\section*{Terminal currents of a simulated MOS capacitor: question and solution key}

\subsection*{Question}

A one-dimensional drift--diffusion program simulates a model MOS capacitor with a 2 nm SiO$_2$ layer. The gate is driven at 1 GHz, and each period is divided into 20 equal backward Euler steps. Poisson's equation and both continuity equations use the same control volumes. The model oxide contains no charge and passes no carriers, and one mesh edge spans it. At the mesh edge next to the substrate contact the carrier densities are uniform and constant in time, so the conduction current density there is $\sigma E$.

The readings below are made for this exercise and rounded to the last digit shown. Here $n$ is the time level, $E_n$ the field at the substrate edge, $j_n$ the total current density entering at the gate during the step from $n-1$ to $n$, and $V_n$ the alternating part of the potential drop across the oxide. Field and current are positive from gate to substrate, and $V_n$ is the potential at the gate minus that at the oxide--semiconductor interface.

\begin{center}
\begin{tabular}{cccc}
$n$ & $E_n$ (V/cm) & $j_n$ (mA/cm$^2$) & $V_n$ (mV)\\
\hline
0 & $86.60$ & -- & --\\
1 & $66.91$ & $127.4$ & --\\
2 & $40.67$ & -- & --\\
3 & $10.45$ & $-542.5$ & --\\
5 & $-50.00$ & -- & $0.02755$\\
6 & $-74.31$ & $-1098.3$ & $-0.00426$
\end{tabular}
\end{center}

The run log, also made for the exercise, bounds the current imbalance caused by the solver residuals by $\eta=0.02$ mA/cm$^2$ in each step. Thickness, frequency and step count are settings without error.

(a) Derive the balance of the terminal currents. (b) Infer the oxide permittivity. (c) Infer the conductivity $\sigma$ and the permittivity $\varepsilon_s$ of the substrate. (d) Derive their error bounds. (e) Test the result on step 3. (f) Find the error made by replacing the backward difference with a time derivative. (g) Find how the error of $\varepsilon_s$ depends on the time step.

\subsection*{Solution}

\paragraph{(a) Balance of the terminal currents.}
Let $i$ label the free nodes, whose potentials and densities are solved for. Contact nodes have prescribed values. Let $A_{ij}$ be the area of the face between the control volumes of $i$ and $j$, and let $D_{ij}$, $J^n_{ij}$ and $J^p_{ij}$ be the electric flux density and the electron and hole current densities from $i$ to $j$. Each changes sign when $i$ and $j$ are exchanged. The semiconductor part of control volume $i$ has volume $\Omega_i$. For any quantity $y$ the backward difference is
\begin{equation}
\delta y=\frac{y^{m}-y^{m-1}}{\Delta t}.
\end{equation}
With elementary charge $q$, fixed dopant charge density $qN_i$ and net recombination rate $U_i$, the residuals left by the solver are
\begin{equation}
r_i=\sum_j A_{ij}D_{ij}-q\Omega_i(p_i-n_i+N_i),
\end{equation}
\begin{equation}
h_i=q\Omega_i\,\delta p_i+\sum_j A_{ij}J^p_{ij}+q\Omega_iU_i,
\end{equation}
\begin{equation}
g_i=q\Omega_i\,\delta n_i-\sum_j A_{ij}J^n_{ij}+q\Omega_iU_i.
\end{equation}
Subtracting $g_i$ from $h_i$ removes the recombination. Adding $\delta r_i$ then removes the charge, because $\delta N_i=0$ and the same volume and the same difference occur in all three equations:
\begin{equation}
\sum_j A_{ij}\left(J^n_{ij}+J^p_{ij}+\delta D_{ij}\right)=h_i-g_i+\delta r_i .
\end{equation}
Sum this over all free nodes. A face between two free nodes appears twice with opposite signs and cancels. Outer boundaries away from the contacts carry no normal flux, so the faces towards contact nodes remain. Let $I_k$ be the conduction plus displacement current entering the device through contact $k$. Then
\begin{equation}
\sum_k I_k=-\sum_i\left(h_i-g_i+\delta r_i\right).
\end{equation}
If the residuals vanish at both time levels, the terminal currents sum to zero in that step, whatever the size of $\Delta t$. A Poisson residual enters through its change between the levels, divided by $\Delta t$.

For the capacitor, divide by the area. The gate contributes $j_n$, and the substrate contact contributes minus the total current density at its edge. Up to the imbalance bounded by $\eta$,
\begin{equation}
j_n=\sigma E_n+\gamma d_n,\qquad d_n=E_n-E_{n-1},\qquad \gamma=\frac{\varepsilon_s}{\Delta t}.
\end{equation}
The charge layers between the two edges need no model of their own.

\paragraph{(b) Oxide permittivity.}
The step is $\Delta t=50.0$ ps. The gate current is pure displacement current, and the flux density in the oxide of thickness $t$ is $\varepsilon_{ox}V/t$. The constant part of the oxide drop cancels in the difference, so step 6 gives
\begin{equation}
\varepsilon_{ox}=\frac{j_6\,t\,\Delta t}{V_6-V_5}.
\end{equation}
With rounding errors of at most $\delta_j$ in a current and $\delta_V$ in a drop, the first-order bound is
\begin{equation}
\frac{|\delta\varepsilon_{ox}|}{\varepsilon_{ox}}\le\frac{\delta_j}{|j_6|}+\frac{2\delta_V}{|V_6-V_5|}.
\end{equation}
Each rounding error is at most half a unit of the last digit. The result is $\varepsilon_{ox}/\varepsilon_0=3.899$ with an error of at most $0.0014$.

\paragraph{(c) Substrate parameters.}
Steps 1 and 6 give two linear equations for $\sigma$ and $\gamma$. With the determinant
\begin{equation}
\Delta=E_1d_6-E_6d_1,
\end{equation}
their solution is
\begin{equation}
\sigma=\frac{j_1d_6-j_6d_1}{\Delta},\qquad
\gamma=\frac{E_1j_6-E_6j_1}{\Delta}.
\end{equation}
The readings give $\Delta=-3090$ V$^2$/cm$^2$ and hence
\begin{equation}
\sigma=8.002\ \mathrm{mS/cm},\qquad
\frac{\varepsilon_s}{\varepsilon_0}=\frac{\gamma\,\Delta t}{\varepsilon_0}=11.701.
\end{equation}
These are parameters of the simulated model.

\paragraph{(d) Error bounds.}
Let $\delta E_n$ and $\delta j_n$ now denote recorded minus unrounded values, and let $\rho_n$ be the imbalance left by the solver, so that the unrounded current is $\sigma E_n+\gamma d_n+\rho_n$ with unrounded fields. To first order, the errors of the inferred parameters obey
\begin{equation}
E_n\,\delta\sigma+d_n\,\delta\gamma=\xi_n,
\end{equation}
\begin{equation}
\xi_n=\delta j_n+\rho_n-(\sigma+\gamma)\,\delta E_n+\gamma\,\delta E_{n-1}.
\end{equation}
The field at level $n$ enters both the conduction current and the difference, which explains the factor $\sigma+\gamma$. With field rounding errors of at most $\delta_E$,
\begin{equation}
|\xi_n|\le X=\delta_j+\eta+(\sigma+2\gamma)\,\delta_E .
\end{equation}
Here $X=0.317$ mA/cm$^2$. Solving the two error equations for steps 1 and 6 yields
\begin{equation}
|\delta\sigma|\le X\,\frac{|d_1|+|d_6|}{|\Delta|},\qquad
|\delta\gamma|\le X\,\frac{|E_1|+|E_6|}{|\Delta|}.
\end{equation}
The error of $\sigma$ is therefore at most $0.0045$ mS/cm. That of $\varepsilon_s/\varepsilon_0$ is at most $0.0082$.

\paragraph{(e) Test on a step left out of the inference.}
Step 3 did not enter the two equations. Its remaining imbalance,
\begin{equation}
b_3=j_3-\sigma E_3-\gamma d_3 ,
\end{equation}
combines the errors of its own readings with those of the inferred parameters. To first order,
\begin{equation}
|b_3|\le X+|E_3|\,|\delta\sigma|_{\max}+|d_3|\,|\delta\gamma|_{\max}.
\end{equation}
The readings give $|b_3|=0.049$ mA/cm$^2$. The bound is $0.80$ mA/cm$^2$, so step 3 agrees with the balance within the stated errors.

\paragraph{(f) Replacing the difference by a derivative.}
Suppose that the field record is harmonic, $E_n=\hat E\cos\alpha_n$, where $\alpha_n$ advances by $\theta=\omega\Delta t$ per step and $\omega$ is the angular drive frequency. The addition theorem gives
\begin{equation}
d_n=(1-\cos\theta)\,E_n+\frac{\sin\theta}{\omega}\,\dot E_n ,
\end{equation}
where $\dot E_n=-\omega\hat E\sin\alpha_n$ is the time derivative of the harmonic field. Part of the discrete displacement current is thus in phase with the field. A fit of the form $j_n=\sigma'E_n+\varepsilon'\dot E_n$ assigns this part to conduction:
\begin{equation}
\sigma'=\sigma+\gamma(1-\cos\theta),\qquad
\varepsilon'=\varepsilon_s\frac{\sin\theta}{\theta}.
\end{equation}
For the inferred parameters, $\sigma'$ exceeds $\sigma$ by 12.7 per cent, which is more than the error bound of part (d). The fit also gives $\varepsilon'/\varepsilon_0=11.509$. The time difference used in the balance must therefore be the one used for the charge.

\paragraph{(g) Dependence on the time step.}
For the same harmonic record, two steps separated by $m$ levels have the determinant
\begin{equation}
\Delta=-\hat E^2\sin\theta\,\sin m\theta .
\end{equation}
At given $\theta$ its magnitude is largest for a separation of a quarter period, which is the separation of steps 1 and 6. The magnitudes of the two fields then add up to at most $\sqrt2\,\hat E$, so that
\begin{equation}
|\delta\varepsilon_s|\le\frac{\sqrt2\,X\,\Delta t}{\hat E\sin\omega\Delta t}.
\end{equation}
Now let $\Delta t$ tend to zero at fixed $\delta_j$, $\eta$, $\delta_E$ and quarter-period separation. Because $X$ contains $2\varepsilon_s\delta_E/\Delta t$, the right-hand side approaches
\begin{equation}
\frac{2\sqrt2\,\varepsilon_s\,\delta_E}{\omega\hat E\,\Delta t}.
\end{equation}
In this limit, halving the time step doubles the bound. Keeping the bound fixed requires field readings whose rounding error shrinks in proportion to $\Delta t$.

The full bound on the error of $\varepsilon_s/\varepsilon_0$ merges with the short-step limit towards small $\Delta t$, but levels off above it at longer steps. Both are plotted against the time step for quarter-period separation at 1 GHz, with the inferred $\sigma$ and $\varepsilon_s$ and the field amplitude $\hat E=100$ V/cm that follows from $\Delta$. The error limits are held at $\delta_E=0.005$ V/cm, $\delta_j=0.05$ mA/cm$^2$ and $\eta=0.02$ mA/cm$^2$, and the vertical line marks the step used in the simulation.

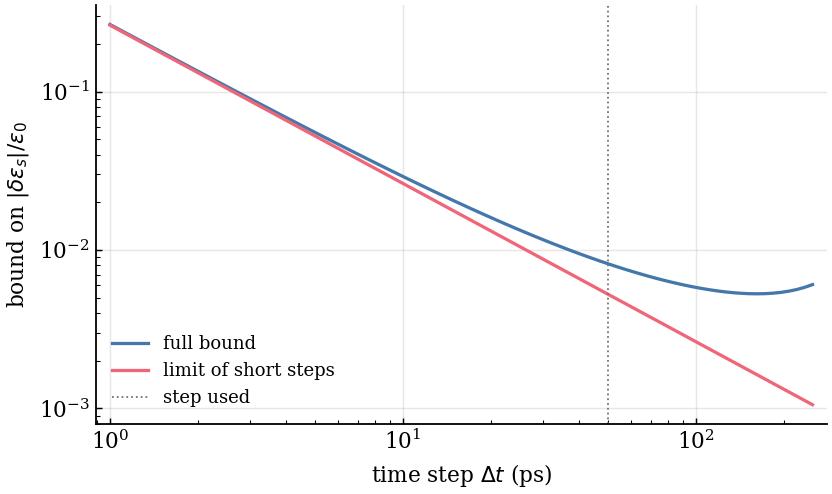

